Dear Marta,

The local density of states on one site of a tight-binding system follows from a short list of numbers, which can be found by stepping outwards from that site. Below I derive this list, show how it gives the Green function as a continued fraction, and show which part of the surroundings each number sees. The derivation ends with a ring of six tunnel-coupled quantum dots.

\textbf{Premises and conventions.} Each site $i=0,1,\dots,N-1$ carries one orbital $|i\rangle$, and the orbitals are orthonormal. The Hamiltonian $H$ is a Hermitian $N\times N$ matrix with elements $H_{ij}=\langle i|H|j\rangle$. Two different sites are called neighbours if $H_{ij}\neq 0$, and the distance between two sites is the smallest number of hops between neighbours that joins them. Inner products are linear in the second entry. Site 0 is the one of interest. For a complex energy $E$ that is not an eigenvalue of $H$, define
\begin{equation}
G_{00}(E)=\langle 0|(E-H)^{-1}|0\rangle ,\qquad \mu_k=\langle 0|H^k|0\rangle .
\label{defs}
\end{equation}
Normalisation gives $\mu_0=1$. Let $|\alpha\rangle$ be orthonormal eigenvectors of $H$ with eigenvalues $E_\alpha$, and let $w_\alpha=|\langle \alpha|0\rangle|^2$. Expanding $|0\rangle$ in these eigenvectors gives
\begin{equation}
G_{00}(E)=\sum_\alpha\frac{w_\alpha}{E-E_\alpha},\qquad \mu_k=\sum_\alpha w_\alpha E_\alpha^k .
\label{spectral}
\end{equation}
The poles of $G_{00}$ are therefore the levels that have weight on site 0, and the residues are those weights. The $\mu_k$ are the moments of the local density of states $\sum_\alpha w_\alpha\,\delta(\varepsilon-E_\alpha)$.

\textbf{Step 1: building the chain.} Start with $u_0=|0\rangle$, $u_{-1}=0$ and $b_0=0$. Given $u_n$ and $u_{n-1}$, compute
\begin{equation}
a_n=\langle u_n|H u_n\rangle,\qquad r_{n+1}=(H-a_n)u_n-b_nu_{n-1},\qquad b_{n+1}=\|r_{n+1}\| .
\label{build}
\end{equation}
If $b_{n+1}>0$, set $u_{n+1}=r_{n+1}/b_{n+1}$ and continue. If $b_{n+1}=0$, stop. In both cases the definition of $r_{n+1}$ can be rearranged as
\begin{equation}
Hu_n=a_nu_n+b_{n+1}u_{n+1}+b_nu_{n-1},
\label{rec}
\end{equation}
where the middle term is absent at the last step. Each $a_n$ is real because $H$ is Hermitian, and each $b_n$ is real and non-negative because it is a norm.

The vectors $u_n$ are orthonormal. The proof is by induction. Suppose that $u_0,\dots,u_n$ are orthonormal, and take the inner product of $r_{n+1}$ with each of them.

First, for $u_n$ itself,
\begin{equation}
\langle u_n|r_{n+1}\rangle=a_n-a_n-b_n\langle u_n|u_{n-1}\rangle=0 .
\end{equation}
Second, for $u_{n-1}$ with $n\geq1$, move $H$ to the left and use (\ref{rec}) with $n-1$ in place of $n$. The component of $Hu_{n-1}$ along $u_n$ is $b_n$, so
\begin{equation}
\langle u_{n-1}|r_{n+1}\rangle=\langle Hu_{n-1}|u_n\rangle-b_n=b_n-b_n=0 .
\end{equation}
Third, for $u_m$ with $m\leq n-2$, the vector $Hu_m$ is a combination of $u_{m-1}$, $u_m$ and $u_{m+1}$. All three have an index below $n$, hence $\langle u_m|r_{n+1}\rangle=\langle Hu_m|u_n\rangle=0$.

So $r_{n+1}$ is orthogonal to all earlier vectors, and dividing by its norm extends the orthonormal set by one. A space of dimension $N$ holds at most $N$ orthonormal vectors, so the procedure stops after some number $M\leq N$ of them.

\textbf{Step 2: the chain carries the same Green function.} Let $V$ be the space spanned by $u_0,\dots,u_{M-1}$. By (\ref{rec}), $H$ maps $V$ into itself, and so does $E-H$. As $E$ is not an eigenvalue, $E-H$ sends no non-zero vector to zero. A linear map of a finite-dimensional space into itself with this property is invertible on that space. Thus $(E-H)^{-1}u_0$ lies in $V$, and $G_{00}$ can be computed from the matrix of $H$ in the basis $u_n$. Equation (\ref{rec}) gives this matrix:
\begin{equation}
J=\left(\begin{array}{cccc}
a_0&b_1&0&\cdots\\
b_1&a_1&b_2&\cdots\\
0&b_2&a_2&\cdots\\
\vdots&\vdots&\vdots&\ddots
\end{array}\right),\qquad
G_{00}(E)=\left[(E-J)^{-1}\right]_{00}.
\label{J}
\end{equation}
This is the Hamiltonian of a chain with site energies $a_n$ and nearest-neighbour couplings $b_n$, with our site 0 at its end.

\textbf{Step 3: the continued fraction.} Let $D_n(E)$ be the determinant of the block of $E-J$ that keeps the rows and columns $n,\dots,M-1$, with $D_M=1$ and $D_{M+1}=0$. Expand $D_n$ along its first row. The diagonal entry contributes $(E-a_n)D_{n+1}$. The entry $-b_{n+1}$ contributes with a minus sign from its position, and its minor has $-b_{n+1}$ as the single non-zero entry in its first column. Therefore
\begin{equation}
D_n=(E-a_n)D_{n+1}-b_{n+1}^2D_{n+2}.
\label{det}
\end{equation}
Cramer's rule gives $G_{00}=D_1/D_0$. Now take $\mathrm{Im}\,E\neq0$. Each $D_n$ is the characteristic polynomial of a Hermitian block, whose roots are real, so $D_n(E)\neq0$. Define $g_n=D_{n+1}/D_n$ and divide (\ref{det}) by $D_{n+1}$:
\begin{equation}
g_n=\frac{1}{E-a_n-b_{n+1}^2\,g_{n+1}},\qquad g_{M-1}=\frac{1}{E-a_{M-1}} .
\end{equation}
Inserting $g_1$ into $g_0$, then $g_2$ into $g_1$, and so on to the end gives
\begin{equation}
G_{00}(E)=g_0=\frac{1}{E-a_0-\displaystyle\frac{b_1^2}{E-a_1-\displaystyle\frac{b_2^2}{E-a_2-\cdots}}} .
\label{cf}
\end{equation}
Both sides are rational functions of $E$, so the equality also holds at real $E$ wherever all the denominators are non-zero.

\textbf{Step 4: coefficients from moments.} The definition of $a_0$ gives $a_0=\mu_1$. Equation (\ref{rec}) at $n=0$ reads $Hu_0=a_0u_0+b_1u_1$. The squared norm of the left side is $\mu_2$ and that of the right side is $a_0^2+b_1^2$, so
\begin{equation}
a_0=\mu_1,\qquad b_1^2=\mu_2-\mu_1^2 .
\label{first}
\end{equation}
The first coefficient is the mean of the local density of states, and $b_1^2$ is its variance. For the next one, put $r_1=(H-a_0)u_0$ into $a_1=\langle r_1|Hr_1\rangle/b_1^2$ and multiply out:
\begin{equation}
a_1=\frac{\mu_3-2\mu_1\mu_2+\mu_1^3}{\mu_2-\mu_1^2}.
\label{aone}
\end{equation}

For the general case, note from (\ref{build}) that every step multiplies by $H$ once. Hence $u_n=p_n(H)u_0$, where $p_n$ is a real polynomial of degree $n$ with leading coefficient $1/(b_1b_2\cdots b_n)$. Likewise $r_n=q_n(H)u_0$, where $q_n$ has degree $n$ and is built from $a_0,\dots,a_{n-1}$ and $b_1,\dots,b_{n-1}$. Then
\begin{equation}
b_n^2=\langle u_0|q_n(H)^2u_0\rangle,\qquad a_n=\langle u_0|H\,p_n(H)^2u_0\rangle .
\end{equation}
The first expression contains moments up to $\mu_{2n}$, the second up to $\mu_{2n+1}$. By induction on $n$, the set $a_0,b_1,a_1,\dots,a_{n-1},b_n$ is fixed by $\mu_0,\dots,\mu_{2n}$, and $a_n$ needs $\mu_{2n+1}$ in addition.

The $b_n$ also have a closed form. The vectors $H^ku_0$ with $k=0,\dots,n$ have the inner products $\langle H^ju_0|H^ku_0\rangle=\mu_{j+k}$. Let $\Delta_n$ be the determinant of this $(n+1)\times(n+1)$ array. The passage from these vectors to $u_0,\dots,u_n$ is a lower triangular matrix $C$ with diagonal entries $1/(b_1\cdots b_k)$, where the entry for $k=0$ is 1. Since the $u_k$ are orthonormal, $(\det C)^2\Delta_n=1$, and so
\begin{equation}
\Delta_n=\prod_{k=1}^{n}(b_1b_2\cdots b_k)^2,\qquad
b_n^2=\frac{\Delta_n\,\Delta_{n-2}}{\Delta_{n-1}^2},\qquad \Delta_{-1}=1 .
\label{hankel}
\end{equation}
The second formula follows because $\Delta_n/\Delta_{n-1}=(b_1\cdots b_n)^2$. At $n=1$ it returns (\ref{first}).

\textbf{Step 5: what each coefficient sees.} Writing out the matrix product gives
\begin{equation}
\mu_k=\sum_{i_1,\dots,i_{k-1}}H_{0i_1}H_{i_1i_2}\cdots H_{i_{k-1}0}.
\end{equation}
Each non-zero term is a closed walk of $k$ steps from site 0. A step either stays on a site, with factor $H_{ii}$, or hops to a neighbour. A walk that visits a site at distance $d$ spends at least $d$ steps on the way out and $d$ on the way back. With $2n$ steps it gets no farther than $d=n$. So $\mu_0,\dots,\mu_{2n}$, and with them all coefficients up to $b_n$, depend on the $n$-hop neighbourhood of site 0 and on nothing beyond it.

The same count says when a site energy can first matter. To use $H_{ii}$ at distance $d$, a walk needs one step more than the round trip, $2d+1$ in all. The energy of that site can thus enter no earlier than in $\mu_{2d+1}$, which means no earlier than in $a_d$.

\textbf{Step 6: endless chains.} Let the lattice now be infinite, with a finite number of neighbours for each site and with $H$ a bounded Hermitian operator of norm $\|H\|$. Steps 1, 4 and 5 carry over, except that the procedure need not stop. If no $b_n$ vanishes, the chain is semi-infinite. Cut it after its first $n$ sites, call the resulting matrix $J_n$, and let $G^{(n)}$ be its end-site Green function, which is (\ref{cf}) with $n$ levels.

Starting from the end, $j\leq n-1$ applications of $H$ do not lead beyond the first $n$ chain sites, so $H^ju_0$ and $J_n^ju_0$ coincide. Writing $H^k=H^i\,H\,H^j$ with $i,j\leq n-1$ shows that $H$ and $J_n$ have the same moments for $k\leq 2n-1$. Moreover $\|J_n\|\leq\|H\|$, because $J_n$ is $H$ restricted to a subspace and projected back onto it. For $|E|>\|H\|$ both Green functions equal their geometric series $\sum_k\mu_k/E^{k+1}$. The terms with $k\leq2n-1$ cancel in the difference, and the remaining ones are bounded by the norm:
\begin{equation}
\left|G_{00}-G^{(n)}\right|\leq 2\sum_{k=2n}^{\infty}\frac{\|H\|^k}{|E|^{k+1}}
=\frac{2}{|E|-\|H\|}\left(\frac{\|H\|}{|E|}\right)^{2n}.
\end{equation}
The right side goes to zero as $n$ grows, so for these energies the infinite fraction converges to $G_{00}$.

\textbf{A ring of six quantum dots.} Consider a model device: six dots in a semiconductor, numbered 0 to 5 around a ring, with one orbital each and one electron, spin left out. Neighbouring dots are coupled by $H_{i,i+1}=-t$ with an assumed $t=0.2$ meV. Energies are counted from the common level of dots 1 to 5, and a gate raises dot 0 by an assumed $\delta=0.1$ meV.

Apply (\ref{build}) from dot 0. The first application gives $Hu_0=\delta|0\rangle-t(|1\rangle+|5\rangle)$, so $a_0=\delta$, $b_1=\sqrt2\,t$ and $u_1=-(|1\rangle+|5\rangle)/\sqrt2$. The second gives
\begin{equation}
Hu_1=\sqrt2\,t\,|0\rangle+\frac{t}{\sqrt2}\left(|2\rangle+|4\rangle\right),
\end{equation}
so $a_1=0$, $b_2=t$ and $u_2=(|2\rangle+|4\rangle)/\sqrt2$. The third gives $Hu_2=t\,u_1-\sqrt2\,t\,|3\rangle$, so $a_2=0$, $b_3=\sqrt2\,t$ and $u_3=-|3\rangle$. The fourth gives $Hu_3=\sqrt2\,t\,u_2$, so $a_3=0$ and $b_4=0$. The chain has four sites, and
\begin{equation}
G_{00}(E)=\frac{1}{E-\delta-\displaystyle\frac{2t^2}{E-\displaystyle\frac{t^2}{E-2t^2/E}}}
=\frac{E(E^2-3t^2)}{(E-\delta)E(E^2-3t^2)-2t^2(E^2-2t^2)} .
\label{ring}
\end{equation}
At $\delta=0$ the last denominator is $(E^2-t^2)(E^2-4t^2)$. The levels seen from dot 0 are then $\pm2t$ with weight 1/6 each and $\pm t$ with weight 1/3 each, and the weights add up to 1.

With the assumed values, $\mu_1=0.100$ meV and $\mu_2=0.0900$ meV$^2$, which gives $b_1^2=\mu_2-\mu_1^2=0.0800$ meV$^2$, equal to $2t^2$.

Now evaluate (\ref{ring}) at $E=0.6$ meV. No eigenvalue of $H$ exceeds in magnitude the largest row sum of $|H_{ij}|$, as one sees from the row in which an eigenvector has its largest component. Here that sum is $2t+\delta=0.500$ meV, which is below $E$. The blocks of $J$ obey the same bound on their norm, so all the denominators are non-zero. Keeping one level after another gives:

\begin{center}
\begin{tabular}{cccc}
levels & new coefficients & highest moment & $G^{(n)}$ (1/meV)\\
\hline
1 & $a_0$ & $\mu_1$ & 2.000\\
2 & $b_1,a_1$ & $\mu_3$ & 2.727\\
3 & $b_2,a_2$ & $\mu_5$ & 2.857\\
4 & $b_3,a_3$ & $\mu_7$ & 2.903
\end{tabular}
\end{center}

Direct inversion of the $6\times6$ matrix $E-H$ gives $G_{00}=2.903$ per meV, in agreement with the fourth row. The third row lies 1.6\,\% lower.

The curves fall with rising energy, and they fall more steeply the more levels are kept. They show the relative shortfall $1-G^{(n)}/G_{00}$ of the fraction cut after one, two and three levels, for energies above the spectrum, with $t=0.2$ meV and $\delta=0.1$ meV held fixed.

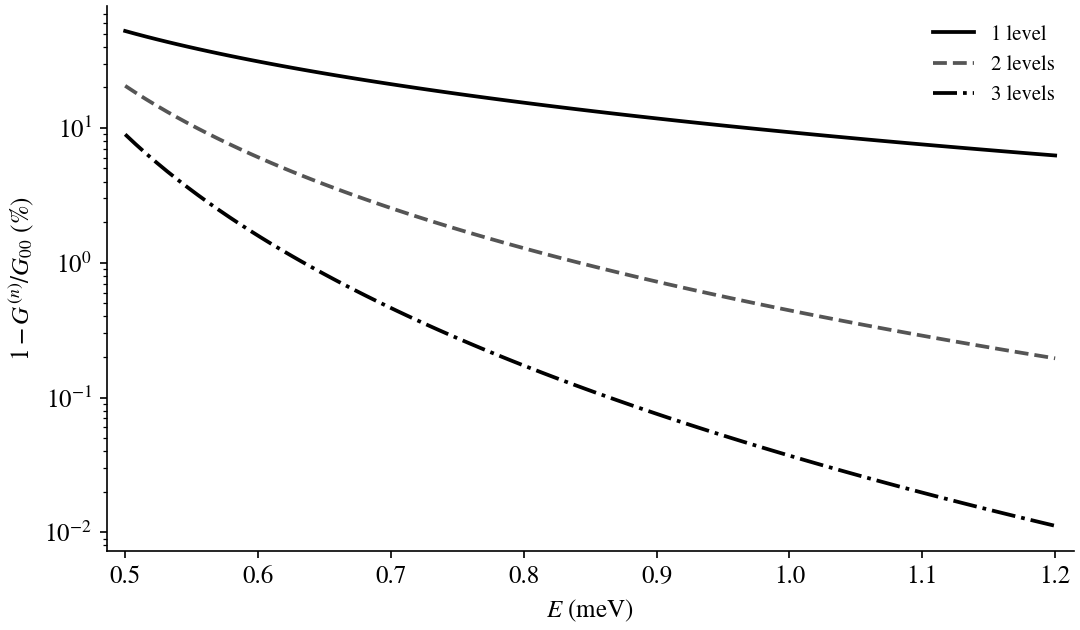

The ring also shows the locality of Step 5. Let a second gate shift dot 3, the one opposite, by an energy $\epsilon$. Then $Hu_3=\epsilon u_3+\sqrt2\,t\,u_2$, so $a_3$ becomes $\epsilon$ and every other coefficient stays as it was. The first moment to change is $\mu_7$, by $4t^6\epsilon$: there are two ways to reach dot 3 in three hops, one step spent on it, and two ways back. The first three rows of the table are blind to that gate, and the fourth is where it appears.

Yours,

Henrik